An electron on a spring, the Lorentz oscillator of optics, has one resonance energy $\Delta$. In atomic units its static polarizability is $1/\Delta^2$, so a measurement in a constant electric field already tells you where it absorbs light. How much of this survives in a hydrogen atom, which has a whole series of lines and a continuum?

The solid curve below is the calculated light-scattering amplitude of ground-state hydrogen, summed over all its dipole transitions, with the nucleus fixed and the wavelength long compared with the atom. The frequency $\xi$ is imaginary, which keeps the resonances from interrupting the curve.

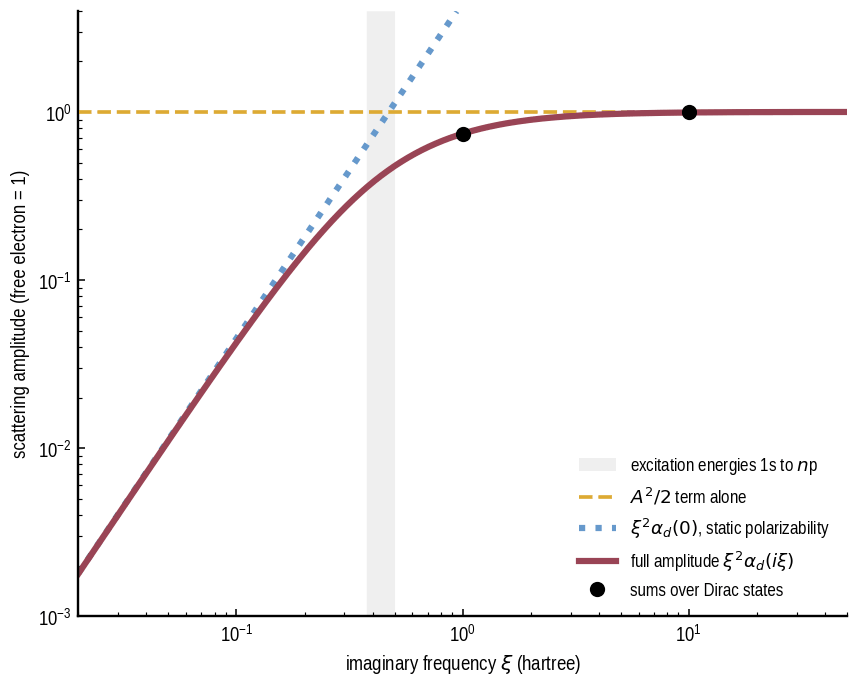

Both limits carry over. At low $\xi$ the amplitude is $\xi^2\alpha_d(0)$, with $\alpha_d(0)$ the static polarizability; at high $\xi$ the electron scatters as if free. Find where the dotted and dashed lines cross, and read the energy there. Its inverse square is the polarizability, about 4.5 bohr³.

For the spring, that crossing would be the absorption line itself. For hydrogen it is an average over transitions, each weighted by its oscillator strength, and an average cannot lie below its smallest member. The static measurement therefore sets a ceiling on the first absorption energy. The left edge of the grey band, the 1s to 2p transition, respects it.

What changes is the bend. A spring with hydrogen's polarizability would reach $4.5/(1+4.5)\approx0.82$ at $\xi=1$ hartree. Compare the left black point: hydrogen falls short by a little under a tenth of the free-electron amplitude. The static polarizability favours transitions at low energy: ionization supplies less than a fifth of it, but more than two fifths of the free-electron amplitude. To collect that larger part, $\xi$ must outrun the high transition energies too. Any spread of excitation energies lowers the curve in this way, so the shortfall records, in scattering, that the absorption is not a single line.